\section*{Thermal fatigue life of a film when the mismatch is not equibiaxial}

A metal film bonded to a substrate of different thermal expansion is strained in every temperature cycle. If that strain is equibiaxial, that is, the same in all in-plane directions, the Coffin--Manson life of an elastic--perfectly plastic film is
\begin{equation}
N_0=\frac12\left[\frac{\Delta\alpha\,\Delta T-2Y/M}{\varepsilon_f}\right]^{1/c}.
\label{eq:N0}
\end{equation}
Here $\Delta T$ is the full temperature range of the cycle, $\Delta\alpha$ the expansion mismatch, $Y$ the yield stress, $M$ the biaxial modulus, and $\varepsilon_f>0$ and $c<0$ are the fatigue constants. The life diverges as $\Delta T$ falls to
\begin{equation}
\Delta T_0=\frac{2Y}{M\,\Delta\alpha}.
\label{eq:T0}
\end{equation}
This is the shakedown limit, below which the film settles into elastic cycling.

We locate the equibiaxial assumption in the derivation of Eq.~\eqref{eq:N0}, drop it, and evaluate the correction for an aluminium electrode on a model surface-acoustic-wave (SAW) filter whose substrate expands unequally along two in-plane axes. The following premises are kept throughout.
\begin{itemize}
\item The film is a uniform layer, much wider than it is thick, and is considered away from its edges, in plane stress. The substrate is thick and imposes its free thermal strain on the film. There is no other load.
\item The film is isotropic, with bulk modulus $K$ and shear modulus $G$. Strains are small. Plastic flow follows the von Mises condition and its associated flow rule, without hardening or rate dependence. All coefficients are independent of temperature.
\item The life $N$ obeys $\varepsilon_a=\varepsilon_f(2N)^c$, with the same constants for every stress path. The amplitude $\varepsilon_a$ is half the equivalent plastic strain accumulated in one half of the steady cycle.
\end{itemize}

\subsection*{Where the assumption enters}

Let $x$ and $y$ be the principal axes of the substrate's in-plane expansion, with coefficients $\alpha_x\le\alpha_y$, and let $\alpha_f$ be the coefficient of the film. The film starts without shear stress in these axes. Define the mean mismatch, taken as positive, and the anisotropy $\eta$ by
\begin{equation}
\Delta\alpha=\alpha_f-\frac{\alpha_x+\alpha_y}{2},\qquad
\eta=\frac{\alpha_y-\alpha_x}{2\,\Delta\alpha}.
\end{equation}
With tension positive, a temperature change $dT$ imposes the mechanical strains $d\varepsilon_x=-(1+\eta)\Delta\alpha\,dT$ and $d\varepsilon_y=-(1-\eta)\Delta\alpha\,dT$.

Split strain and stress into a mean and a half difference: $e=(\varepsilon_x+\varepsilon_y)/2$, $g=(\varepsilon_x-\varepsilon_y)/2$, $s=(\sigma_x+\sigma_y)/2$ and $t=(\sigma_x-\sigma_y)/2$. The loading is then $de=-\Delta\alpha\,dT$ and $dg=\eta\,de$. With a subscript $p$ for plastic parts, Hooke's law in plane stress reads
\begin{equation}
s=M(e-e_p),\qquad t=2G(g-g_p),\qquad M=\frac{18KG}{3K+4G}.
\label{eq:hooke}
\end{equation}
The von Mises condition $\sigma_x^2-\sigma_x\sigma_y+\sigma_y^2=Y^2$ and its flow rule become
\begin{equation}
s^2+3t^2=Y^2,\qquad de_p=\frac{s}{2Y}\,dp,\qquad dg_p=\frac{3t}{2Y}\,dp,
\label{eq:flow}
\end{equation}
where $p$ is the accumulated equivalent plastic strain. Plastic flow conserves volume, so the plastic strain increment through the thickness is $-2\,de_p$ and
\begin{equation}
dp=\sqrt{\tfrac23\,d\varepsilon^p_{ij}\,d\varepsilon^p_{ij}}
=2\sqrt{de_p^2+\tfrac13\,dg_p^2}.
\label{eq:dp}
\end{equation}

The equibiaxial assumption is $\eta=0$ and $t=0$, and it is used twice. First, it reduces the yield condition to $s=\pm Y$. Each half cycle then takes up the strain $2Y/M$ elastically and leaves $\Delta\alpha\,\Delta T-2Y/M$ to plastic flow. Second, it reduces Eq.~\eqref{eq:dp} to $dp=2|de_p|$. This factor of 2 cancels the one half in the definition of the amplitude, so $\varepsilon_a=\Delta\alpha\,\Delta T-2Y/M$. Solving the fatigue law for $N$ gives Eq.~\eqref{eq:N0}. For $\eta\ne0$ both the elastic range and the conversion to equivalent strain have to be derived again.

\subsection*{The stress path for unequal mismatch}

Introduce the scaled stresses, load and plastic strain
\begin{equation}
u=\frac{s}{Y},\qquad v=\frac{\sqrt3\,t}{Y},\qquad \xi=\frac{Me}{Y},\qquad q=\frac{Mp}{2Y},
\end{equation}
and the two parameters
\begin{equation}
a=\frac{\eta}{\sqrt3},\qquad \kappa=\frac{6G}{M}=1+\frac{4G}{3K}>1.
\end{equation}
The yield locus is now the unit circle in the $(u,v)$ plane, and Eqs.~\eqref{eq:hooke} and \eqref{eq:flow} combine into
\begin{equation}
du=d\xi-u\,dq,\qquad dv=\kappa\,(a\,d\xi-v\,dq).
\label{eq:rates}
\end{equation}
During cooling $\xi$ rises by $X=M\Delta\alpha\,\Delta T/Y=2\Delta T/\Delta T_0$. If $q$ rises by $Q$ in the same half cycle, then
\begin{equation}
\varepsilon_a=\frac{Y}{M}\,Q,\qquad N=\frac12\left[\frac{YQ}{M\varepsilon_f}\right]^{1/c}.
\label{eq:life}
\end{equation}
In the equibiaxial film above its shakedown limit, $Q$ equals the excess load
\begin{equation}
w=X-2=2\left(\frac{\Delta T}{\Delta T_0}-1\right).
\end{equation}

Inside the circle $dq=0$, and the stress moves along a straight line at an angle $\varphi$ to the $u$ axis, with $\tan\varphi=\kappa a$. On the circle put $u=\cos\theta$ and $v=\sin\theta$. Staying on the circle requires $u\,du+v\,dv=0$, which fixes $dq$, and the angle changes by $d\theta=u\,dv-v\,du$. Equation~\eqref{eq:rates} then gives
\begin{equation}
\frac{dq}{d\xi}=\frac{\cos\theta+\kappa a\sin\theta}{\cos^2\theta+\kappa\sin^2\theta},\qquad
\frac{d\theta}{d\xi}=\frac{\kappa\,(a\cos\theta-\sin\theta)}{\cos^2\theta+\kappa\sin^2\theta}.
\label{eq:plastic}
\end{equation}
Continued flow therefore drives the stress towards the angle $\theta_\infty=\arctan a$. For $a>0$ this is smaller than $\varphi$, because $\kappa>1$. Elastic loading and plastic flow favour different stress ratios, and the stress slides along the yield locus while the film flows.

\subsection*{The shakedown limit and the steady cycle}

An elastic half cycle traces a segment of length $X/\cos\varphi$. Plastic strain from earlier cycles leaves a residual stress, which shifts this segment without turning it. By Melan's theorem the film shakes down if some such shift places the segment inside the circle. The longest chord is the diameter, so the limit is $X_*=2\cos\varphi$, or
\begin{equation}
\Delta T_*=\frac{\Delta T_0}{\sqrt{1+\kappa^2a^2}}
=\Delta T_0\left[1-\tfrac12\kappa^2a^2+O(a^4)\right].
\label{eq:Tstar}
\end{equation}
At fixed mean mismatch, anisotropy lowers the shakedown limit.

Above the limit we take as the steady cycle the one in which heating repeats cooling with all signs reversed, a symmetry that Eq.~\eqref{eq:rates} possesses. Let cooling end at the angle $\varphi-\psi$. It then starts at the opposite point of the circle. From there the stress crosses a chord of length $2\cos\psi$, which takes the load $2\cos\psi\cos\varphi$, and meets the circle at the angle $\varphi+\psi$. Plastic flow carries it back to $\varphi-\psi$. Integrating Eq.~\eqref{eq:plastic} over this arc gives, for $a>0$,
\begin{equation}
X=2\cos\psi\cos\varphi+\int_{\varphi-\psi}^{\varphi+\psi}
\frac{\cos^2\theta+\kappa\sin^2\theta}{\kappa\,(\sin\theta-a\cos\theta)}\,d\theta,
\label{eq:Xfull}
\end{equation}
\begin{equation}
Q=\int_{\varphi-\psi}^{\varphi+\psi}
\frac{\cos\theta+\kappa a\sin\theta}{\kappa\,(\sin\theta-a\cos\theta)}\,d\theta.
\label{eq:Qfull}
\end{equation}
As $\psi$ runs from zero to $\varphi-\theta_\infty$, the right side of Eq.~\eqref{eq:Xfull} runs from $X_*$ to infinity, so a solution exists for every $X>X_*$. Solving for $\psi$ and inserting it in Eq.~\eqref{eq:Qfull} gives what we call the full solution.

Close to the limit both integrals are proportional to $\psi$, while the chord changes at order $\psi^2$. The ratio of $Q$ to $X-X_*$ thus tends to $dq/d\xi$ at $\theta=\varphi$:
\begin{equation}
Q\simeq\frac{(1+\kappa^2a^2)^{3/2}}{1+\kappa^3a^2}\,(X-X_*).
\label{eq:near}
\end{equation}
The life consequently diverges as $(\Delta T-\Delta T_*)^{1/c}$. The exponent is that of Eq.~\eqref{eq:N0}, and the divergence has moved to a smaller temperature range.

\subsection*{The first correction}

Exchanging the names of the two axes reverses the sign of $a$ and cannot change the life. The expansion of $Q$ therefore contains even powers of $a$, and we seek the term in $a^2$ at fixed $w>0$.

The angles are of order $a$, and it is enough to know them to that order. Then $\varphi=\kappa a$, the plastic part of the half cycle spans the load $w$, and Eq.~\eqref{eq:plastic} becomes $d\theta/d\xi=\kappa(a-\theta)$. Measure $\xi$ from the onset of yield. The initial and final angles must add up to $2\varphi$, which selects
\begin{equation}
\theta(\xi)=a+\frac{2(\kappa-1)a}{1+e^{-\kappa w}}\,e^{-\kappa\xi}.
\label{eq:theta}
\end{equation}
Half their difference is
\begin{equation}
\psi=(\kappa-1)\,a\,\tau,\qquad \tau=\tanh\frac{\kappa w}{2}.
\end{equation}
A small departure from this angle history changes sign across each elastic chord and shrinks by the factor $e^{-\kappa w}$ in each plastic stage. Neighbouring stress paths thus converge to the symmetric cycle.

The two uses of the equibiaxial assumption now yield one correction each. The elastic stage takes the load $2\cos\psi\cos\varphi\simeq2-\kappa^2a^2-\psi^2$, so the load left for plastic flow grows from $w$ to $w+\kappa^2a^2+\psi^2$. The rate of plastic straining becomes $dq/d\xi\simeq1+\kappa a\theta-(\kappa-\frac12)\theta^2$. Inserting Eq.~\eqref{eq:theta}, its departure from unity contributes
\begin{equation}
\int_0^w\left[\kappa a\theta-\left(\kappa-\tfrac12\right)\theta^2\right]d\xi
=a^2\left[\frac w2-(\kappa-1)^2\left(2+\frac1\kappa\right)\tau\right].
\end{equation}
Adding the two corrections gives $Q=w+a^2B+O(a^4)$, with
\begin{equation}
B=\kappa^2+\frac w2+(\kappa-1)^2\left[\tau^2-\left(2+\frac1\kappa\right)\tau\right].
\label{eq:B}
\end{equation}
By Eq.~\eqref{eq:life}, and with $a^2=\eta^2/3$, the corrected life is
\begin{equation}
\frac{N}{N_0}\simeq\left[1+\frac{\eta^2B}{3w}\right]^{1/c}.
\label{eq:ratio}
\end{equation}
The square bracket in Eq.~\eqref{eq:B} decreases as $\tau$ goes from 0 to 1, so $B\ge\kappa+1-1/\kappa+w/2>0$. Since $c<0$, the correction shortens the life at every $w>0$.

Far above shakedown $B/w$ tends to $1/2$, and the relative change in life tends to $\eta^2/(6c)$ at leading order. Near shakedown $B$ tends to $\kappa^2$, and the added plastic strain stays finite while the equibiaxial amplitude goes to zero. To leading order the two are equal at $w=\kappa^2a^2$, where $\Delta T$ lies as far above $\Delta T_0$ as $\Delta T_*$ lies below it. Small $\eta$ is therefore not sufficient for Eq.~\eqref{eq:N0} to hold. A small relative error in life requires $\eta^2B/(3w)\ll|c|$.

\subsection*{Size of the correction for an aluminium SAW electrode}

For aluminium we use the compiled room-temperature constants listed by Blaschke, $C_{11}=106.75$~GPa, $C_{12}=60.41$~GPa and $C_{44}=28.34$~GPa, and the compiled expansion coefficient $\alpha_f=23.1$~ppm/K from Kaye and Laby Online (NPL). We model the electrode as a wide layer of randomly oriented grains and take the uniform-strain (Voigt) averages $K=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$. These give $K=75.9$~GPa, $G=26.3$~GPa, $M=108$~GPa and $\kappa=1.46$.

The remaining parameters are assumed: $Y=100$~MPa, $\varepsilon_f=0.2$ and $c=-0.6$ for the film, and $\alpha_x=8$~ppm/K and $\alpha_y=16$~ppm/K for the substrate. The results below belong to this model electrode and substrate.

The mean mismatch is $\Delta\alpha=11.1$~ppm/K, with $\eta=0.360$ and $a^2=0.0433$. Equation~\eqref{eq:T0} puts the shakedown limit at $\Delta T_0=167.1$~K. Equation~\eqref{eq:Tstar} lowers it to $\Delta T_*=159.9$~K, a shift of $4.3$\,\%; its expansion to order $a^2$ gives $159.4$~K. The table compares the lives, in cycles, for five temperature ranges.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\Delta T$ (K) & $w$ & $N_0$ & $N$, full & $N/N_0$, full & $N/N_0$, Eq.~\eqref{eq:ratio}\\
\hline
$170$ & $0.0349$ & $1.0 \times 10^{6}$ & $1.3 \times 10^{5}$ & $0.124$ & $0.115$\\
$180$ & $0.155$ & $8.7 \times 10^{4}$ & $4.1 \times 10^{4}$ & $0.471$ & $0.456$\\
$200$ & $0.394$ & $1.8 \times 10^{4}$ & $1.3 \times 10^{4}$ & $0.708$ & $0.698$\\
$250$ & $0.992$ & $3900$ & $3400$ & $0.854$ & $0.849$\\
$300$ & $1.59$ & $1800$ & $1600$ & $0.895$ & $0.892$\\
\hline
\end{tabular}
\end{center}

The ratios do not depend on $\varepsilon_f$. In every row the first correction reproduces the full life to within one tenth of its value. At $\Delta T=180$~K it raises the plastic amplitude by $60$\,\%, and the life is less than half the equibiaxial prediction. At $300$~K the full solution gives a loss of life of $11$\,\%, and the leading-order loss far above shakedown is $3.6$\,\%.

Between $\Delta T_*$ and $\Delta T_0$ the two descriptions differ in kind. For a range of $165$~K the equibiaxial model has no cyclic plastic strain and assigns no finite life, whereas the full solution gives $4.0 \times 10^{5}$ cycles.

Inserting the mismatch of a single axis in Eq.~\eqref{eq:N0} does not recover the result, because it changes the load at first order in $\eta$ while the correction is of second order. At $\Delta T=180$~K the larger mismatch, $(1+\eta)\Delta\alpha$, gives a life too short by a factor of $9.4$. The smaller one, $(1-\eta)\Delta\alpha$, puts the shakedown limit at $261$~K and predicts elastic cycling. For the model electrode both expansion coefficients are needed: their mean sets $\Delta T_0$, and their difference sets the shift of the limit in Eq.~\eqref{eq:Tstar} and the loss of life in Eq.~\eqref{eq:ratio}.

The full life lies below the equibiaxial life $N_0$ and diverges at $\Delta T_*=159.9$~K instead of $\Delta T_0=167.1$~K, as the figure shows by plotting both against the temperature range for the model electrode, with $\eta=0.360$, $\kappa=1.46$, $\varepsilon_f=0.2$ and $c=-0.6$. Between the two limits only the full solution gives a finite life. Above $\Delta T_0$ the curves draw together as the range grows.

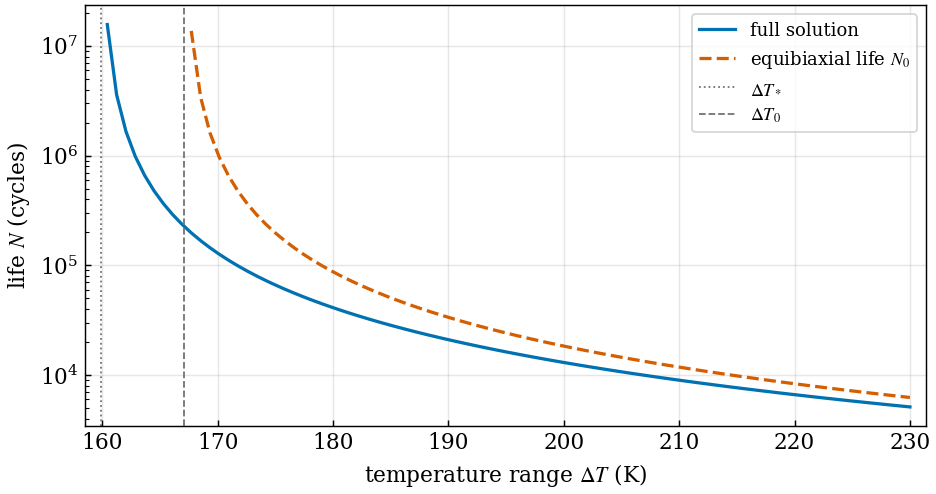

